# The thermal reduction factor from a single level

## Model and conventions

I take independent electrons of one spin orientation in a two-dimensional semiconductor channel with a parabolic band of mass $m^*$. The field $B>0$ is perpendicular to the plane, $e>0$, energies are measured from the band bottom, and a reservoir fixes the chemical potential $\mu>0$. I assume sharp Landau levels that do not depend on temperature:

$$\varepsilon_n=\left(n+\tfrac12\right)\Delta,\qquad \Delta=\frac{\hbar eB}{m^*},\qquad n=0,1,2,\dots$$

Each level holds $eB/h$ states per unit area, so the mean density of states is $g=eB/(h\Delta)=m^*/(2\pi\hbar^2)$. I write $t=k_BT/\Delta$ and $x=\mu/\Delta$, and follow the thermodynamic density of states $C=\partial n_s/\partial\mu$, where $n_s$ is the sheet density.

## One level

A single state at energy $\varepsilon$ has the Fermi occupation $f=1/(e^{(\varepsilon-\mu)/k_BT}+1)$. Its response to $\mu$ is a peak of unit area, even in $s=\mu-\varepsilon$:

$$w(s)=\frac{\partial f}{\partial\mu}=-\frac{\partial f}{\partial\varepsilon}=\frac{1}{4k_BT\cosh^2(s/2k_BT)}.$$

To find its Fourier transform I use $f$ itself as the integration variable. Then $w\,ds=df$ and $e^{s/k_BT}=f/(1-f)$. With $b=\kappa k_BT$, Euler's beta integral and the reflection formula give

$$\int_{-\infty}^{\infty}w(s)\,e^{i\kappa s}\,ds=\int_0^1 f^{ib}(1-f)^{-ib}\,df=\Gamma(1+ib)\,\Gamma(1-ib)=\frac{\pi b}{\sinh\pi b}.\tag{1}$$

One level therefore supplies the functional form of the damping. The ladder will select the values of $\kappa$.

## Repeating the level

The channel's response is a sum of shifted copies of that peak:

$$\frac{C}{g}=\sum_{n\ge0}\frac{1}{4t\cosh^2\left[(x-n-\frac12)/2t\right]}.\tag{2}$$

I extend the sum to negative $n$, which makes it periodic in $x$. Since $w(s)<e^{-s/k_BT}/k_BT$, the added terms total less than a geometric series, whose sum is

$$\delta=\frac{e^{-\mu/k_BT}}{2t\sinh(1/2t)}.$$

In the Fourier coefficient of the periodic sum, the contributions of all levels over one period join into the integral of a single peak over the whole axis. That integral is Eq. (1) at $\kappa=2\pi p/\Delta$, with $p$ the harmonic number. The half-integer offset of the levels contributes $(-1)^p$. To within $\delta$,

$$\frac{C}{g}=1+2\sum_{p\ge1}(-1)^p\,R_T(X_p)\cos 2\pi px,\tag{3}$$

$$R_T(X)=\frac{X}{\sinh X},\qquad X_p=2\pi^2pt=\frac{2\pi^2p\,k_BT\,m^*}{e\hbar B}.\tag{4}$$

Because $R_T\to1$ as $T\to0$, this is the ratio of the amplitude of harmonic $p$ to its zero-temperature value. In terms of the free-electron mass, $X_p=\lambda\,p\,(m^*/m_e)\,T/B$, where $\lambda=2\pi^2k_Bm_e/(e\hbar)$ equals 14.69 T/K.

Writing $R_T=2Xe^{-X}/(1-e^{-2X})$ shows that $R_T$ approaches $2Xe^{-X}$ for $X\gg1$. This asymptote lies below $R_T$ by the fraction $e^{-2X}$.

## Two levels, then four

I now let $\mu$ move between two adjacent levels, $\mu=\varepsilon_N+y\Delta$ with $0\le y\le1$, and keep the $2L$ nearest levels, with $L\le N+1$. Their harmonic content over this period is

$$R_p^{(L)}=\int_0^1\sum_{j=1-L}^{L}\frac{\cos 2\pi py}{4t\cosh^2[(y-j)/2t]}\,dy=\int_{-L\Delta}^{L\Delta}w(s)\cos\frac{2\pi ps}{\Delta}\,ds.\tag{5}$$

The difference from Eq. (1) is bounded by the weight in the two omitted tails:

$$\left|R_p^{(L)}-R_T(X_p)\right|<\frac{2}{e^{L/t}+1}.$$

For numbers I assume a model channel with $m^*/m_e$ = 0.2 and $\mu$ = 50 meV, at $B$ = 5 T and $T$ = 4 K. Then $\Delta$ = 2.89 meV, $t$ = 0.119 and $x$ = 17.28. Integrating the level sum in Eq. (5) numerically, I find:

| $p$ | $X_p$ | two levels | four levels | $X_p/\sinh X_p$ | $2X_pe^{-X_p}$ |
|---|---|---|---|---|---|
| 1 | 2.351 | 0.451817 | 0.452106 | 0.452106 | 0.448002 |
| 2 | 4.702 | 0.085241 | 0.085381 | 0.085381 | 0.085374 |
| 3 | 7.053 | 0.012127 | 0.012202 | 0.012202 | 0.012202 |

The error bounds are 4.5 × 10⁻⁴ for two levels and 1.0 × 10⁻⁷ for four, and all three harmonics respect them. As a check on the signs, I evaluate $C/g$ at the assumed $\mu$: the level sum (2) gives 0.976462 and the harmonic series (3) gives 0.976462.

Mass and temperature enter Eq. (4) through their product. A heavy model band with an assumed $m^*/m_e$ = 16, at 0.05 K in the same field, has $X_1$ = 2.351 and hence the same table.

The plot below shows the factor (4) against temperature for the first three harmonics of the light channel, with $m^*/m_e$ = 0.2 and $B$ = 5 T. All three start from 1, and harmonic $p$ falls on a temperature scale $p$ times smaller than the first, so warming leaves a nearly pure cosine oscillation. The asymptote $2X_1e^{-X_1}$ fails at low temperature, where it goes to zero, but at 4 K it lies only 0.91 percent below the full result.

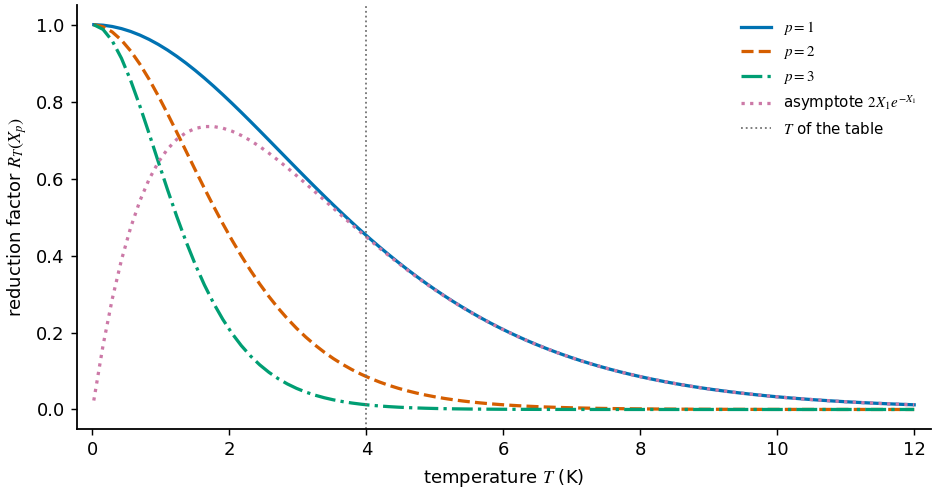

## The mass plot

At fixed $B$, the amplitude $A(T)=2gR_T(X)$ of the first harmonic, with $X=X_1\propto T$, obeys

$$\ln\frac{A}{T}=\text{const}-X-\ln\left(1-e^{-2X}\right),\qquad \frac{d}{dT}\ln\frac{A}{T}=-\frac{2\pi^2k_Bm^*}{e\hbar B}\coth X.$$

The mass plot, $\ln(A/T)$ against $T$, thus tends to a straight line for $X\gg1$, with a slope proportional to $-m^*$.

Two temperatures, $T$ and $2T$, let me solve for the mass in closed form. From $\sinh2X=2\sinh X\cosh X$ I get $A(T)/A(2T)=\cosh X$, in which any temperature-independent prefactor cancels. Hence

$$m^*=\frac{e\hbar B}{2\pi^2k_BT}\,\operatorname{arcosh}\frac{A(T)}{A(2T)}.\tag{6}$$

The chord through the same two points of the mass plot has slope $-\ln(2\cosh X)/T$. If I read it as the asymptotic straight line, I obtain instead

$$m_{\rm line}=\frac{e\hbar B}{2\pi^2k_BT}\ln\frac{2A(T)}{A(2T)}=m^*\left[1+\frac{\ln(1+e^{-2X})}{X}\right].\tag{7}$$

The straight-line reading overestimates the mass at every finite $X$. To test both formulas I generate the amplitudes from the level sum (5) with $L=12$, without using Eq. (4):

| $T$ (K) | $X$ | $A(T)/A(2T)$ | $m^*/m_e$ from (6) | $m_{\rm line}/m_e$ from (7) |
|---|---|---|---|---|
| 1.0 | 0.588 | 1.178 | 0.2000 | 0.2915 |
| 2.0 | 1.18 | 1.774 | 0.2000 | 0.2155 |
| 4.0 | 2.35 | 5.295 | 0.2000 | 0.2008 |
| 8.0 | 4.70 | 55.08 | 0.2000 | 0.2000 |

Equation (6) returns the assumed mass in each row. The straight line is too high by 46 percent in the first row and by 0.38 percent in the third. At the highest temperature used, 16.0 K, and the assumed $\mu$, the bound $\delta$ on the extension of the ladder is 1.5 × 10⁻¹⁶.

## Comparison with the general statement

For independent fermions with any temperature-independent density of states $\rho(E)$, adding the single-level responses gives

$$C(\mu,T)=\int\rho(E)\,w(\mu-E)\,dE.$$

This is the zero-temperature result convolved with $-\partial f/\partial E$. Under Onsager quantization, an orbit of $k$-space area $S(E)$ contributes harmonics $a_p\cos\phi_p(E)$, with $\phi_p=p\hbar S/(eB)+\text{const}$. Defining the cyclotron mass by $m^*=(\hbar^2/2\pi)\,dS/dE$, I have

$$\frac{d\phi_p}{dE}=\frac{2\pi p\,m^*}{e\hbar B}.$$

If $a_p$ is constant and $\phi_p$ is linear in $E$ over the range of the convolution, Eq. (1) applies with $\kappa=d\phi_p/dE$ and multiplies the harmonic by the factor (4). The extended ladder meets both premises: $a_p=2g$, and $S=2\pi m^*E/\hbar^2$.

The model's magnetization shows what the premise of constant amplitude does. The grand potential per area satisfies $\partial^2\Omega/\partial\mu^2=-C$, so integrating Eq. (3) twice gives its harmonics, with $\theta_p=2\pi px$:

$$\Omega_p=\frac{(-1)^pg\Delta^2}{2\pi^2p^2}\,R_T(X_p)\cos\theta_p.$$

I differentiate at fixed $\mu$ and $T$, using $\Delta\propto B$, $\theta_p\propto1/B$ and $X_p\propto1/B$:

$$M_p=-\frac{\partial\Omega_p}{\partial B}=-\frac{(-1)^pg\Delta^2}{2\pi^2p^2B}\,R_T(X_p)\left[\theta_p\sin\theta_p+\left(1+X_p\coth X_p\right)\cos\theta_p\right].$$

At $T=0$ the bracket is $\theta_p\sin\theta_p+2\cos\theta_p$, and the coefficient of the sine grows linearly with $\mu$. Convolving that growing term produces the additional piece $(X_p\coth X_p-1)\cos\theta_p$. Adding the sine and cosine coefficients in quadrature, I find that the magnetization amplitude is reduced by

$$R_T(X_p)\sqrt{\frac{\theta_p^2+(1+X_p\coth X_p)^2}{\theta_p^2+4}}.$$

The square root tends to 1 when $\theta_p\gg1+X_p$, which holds for $\mu\gg\Delta$ and $\mu\gg k_BT$. For the first harmonic of the model channel at 4 K it exceeds 1 by 3.2 × 10⁻⁴, so the magnetization is reduced by the factor 0.45225, against 0.45211 for $C$.